Dear colleague,

The Thomas--Fermi friction formula screens every momentum transfer as if its wavelength were long. Dropping this assumption raises the stopping power, by an amount I derive here.

I use Hartree atomic units and keep the other premises. A point charge $Z_1$ moves at speed $v$ through a uniform electron gas at zero temperature, with Fermi wave number $k_F$. The gas responds linearly, with the Lindhard dielectric function $\epsilon(q,\omega)$, and I retain the leading order in $v/k_F$. The energy lost per unit path is
\begin{equation}
S=\frac{2Z_1^2}{\pi v^2}\int_0^\infty\frac{dq}{q}\int_0^{qv}\omega\,\mathrm{Im}\!\left[-\frac{1}{\epsilon(q,\omega)}\right]d\omega .
\end{equation}
As $\omega\to0$, $\mathrm{Im}\,\epsilon$ equals $2\omega/q^3$ for $q<2k_F$ and vanishes for $q>2k_F$. With $z=q/(2k_F)$ and $x=\pi k_F$, the static dielectric function is
\begin{equation}
\epsilon(q,0)=1+\frac{f(z)}{xz^2},\qquad
f(z)=\frac12+\frac{1-z^2}{4z}\ln\left|\frac{1+z}{1-z}\right| .
\end{equation}
To first order in $\omega$, $\mathrm{Im}(-1/\epsilon)=\mathrm{Im}\,\epsilon/\epsilon(q,0)^2$. The frequency integral then gives $2v^3/[3\epsilon(q,0)^2]$ for $q<2k_F$, so that
\begin{equation}\label{eq:friction}
S=\frac{2Z_1^2v}{3\pi}\,I,\qquad
I=\int_0^1\frac{2z^3\,dz}{[z^2+f(z)/x]^2}.
\end{equation}

The assumption enters here. Thomas--Fermi screening replaces $f(z)$ by its long-wavelength limit $f(0)=1$, which yields
\begin{equation}\label{eq:tf}
S_{\mathrm{TF}}=\frac{2Z_1^2v}{3\pi}\,L(x),\qquad
L(x)=\ln(1+x)-\frac{x}{1+x}.
\end{equation}
Yet the integral extends to $z=1$, backscattering across the Fermi sphere, where $f$ has fallen to $1/2$.

To restore the dependence on $z$, expand the logarithm in $f$:
\begin{equation}\label{eq:series}
f(z)=1-\sum_{m=1}^\infty\frac{z^{2m}}{4m^2-1}
=1-\frac{z^2}{3}-\frac{z^4}{15}-\cdots .
\end{equation}
For any function of the form $f=1-bz^2$ with $b<x$, the bracket in Eq.~(\ref{eq:friction}) becomes $(1-b/x)[z^2+1/(x-b)]$. The integral is therefore the Thomas--Fermi one with a shifted argument and a prefactor:
\begin{equation}
I_b=\left(\frac{x}{x-b}\right)^2L(x-b).
\end{equation}
Keeping the $z^2$ term of the series means $b=1/3$, and gives the stopping power with its first correction:
\begin{equation}\label{eq:first}
\frac{S_1}{S_{\mathrm{TF}}}=\left(\frac{x}{x-1/3}\right)^2\frac{L(x-1/3)}{L(x)}.
\end{equation}

The omitted terms can be bounded. The coefficients $1/(4m^2-1)$ in Eq.~(\ref{eq:series}) are positive and sum to $1/2$, so $1-z^2/2<f(z)<1-z^2/3$ for $0<z<1$. A smaller $f$ means weaker screening and a larger integrand. Hence, for $x>1/2$,
\begin{equation}\label{eq:bounds}
L(x)<I_{1/3}<I<I_{1/2}.
\end{equation}
The first correction is thus positive and underestimates the full one.

For your 10 keV protons ($Z_1=1$), I represent aluminium by a model gas with an assumed radius per electron of $r_s=2$ bohr; the numbers that follow belong to this model. Then $k_F=(9\pi/4)^{1/3}/r_s=0.960$, $x=3.01$ and $v=0.633$. Transfers with $q>k_F$ supply a fraction $1-L(x/4)/L(x)=0.79$ of the Thomas--Fermi friction, so most of it arises outside the region $q\ll k_F$ where $f\to1$.

Equation~(\ref{eq:tf}) gives $S_{\mathrm{TF}}=44.1$ eV/nm. Equation~(\ref{eq:first}) raises this to $S_1=50.2$ eV/nm, an increase of 13.7\,\%. By Eq.~(\ref{eq:bounds}), the full increase lies between this and 21.8\,\%. Numerical integration of Eq.~(\ref{eq:friction}) with the complete $f$ gives 51.5 eV/nm, an increase of 16.8\,\%, of which the first correction supplies a fraction 0.82.

These stopping powers are the term linear in $v$, evaluated at $v/k_F=0.66$. The percentages depend on $x$ alone, so you can read them as corrections to the model's friction coefficient, the limit of $S/v$ as $v\to0$.

The increase over the Thomas--Fermi friction grows steadily as the gas becomes more dilute and $x$ falls. The figure shows it against $r_s$ for the complete $f$ and for the two bounds of Eq.~(\ref{eq:bounds}), with the aluminium model marked at $r_s=2$ bohr. The first correction supplies most of the increase throughout, but falls further below the full result at larger $r_s$.

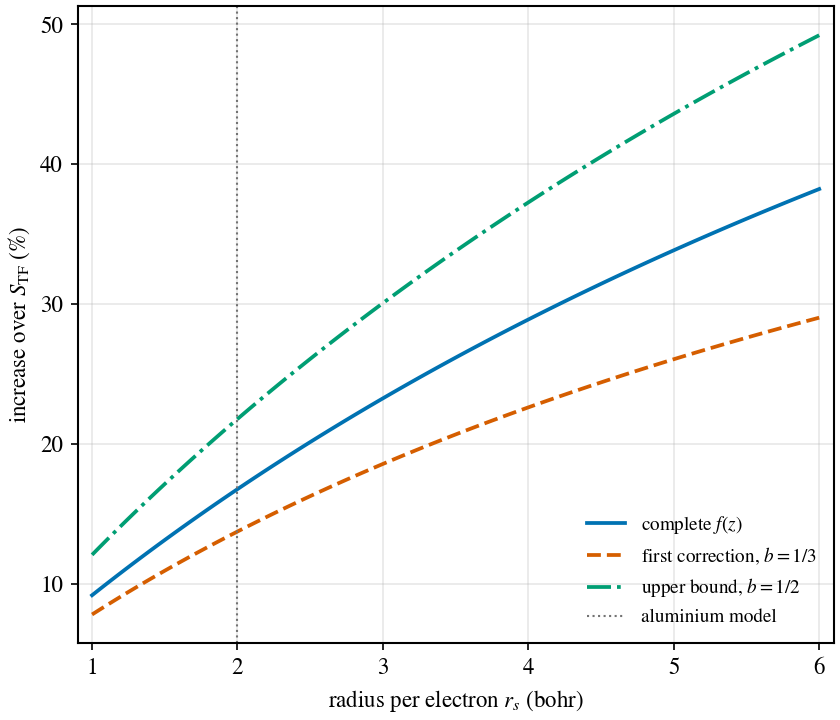

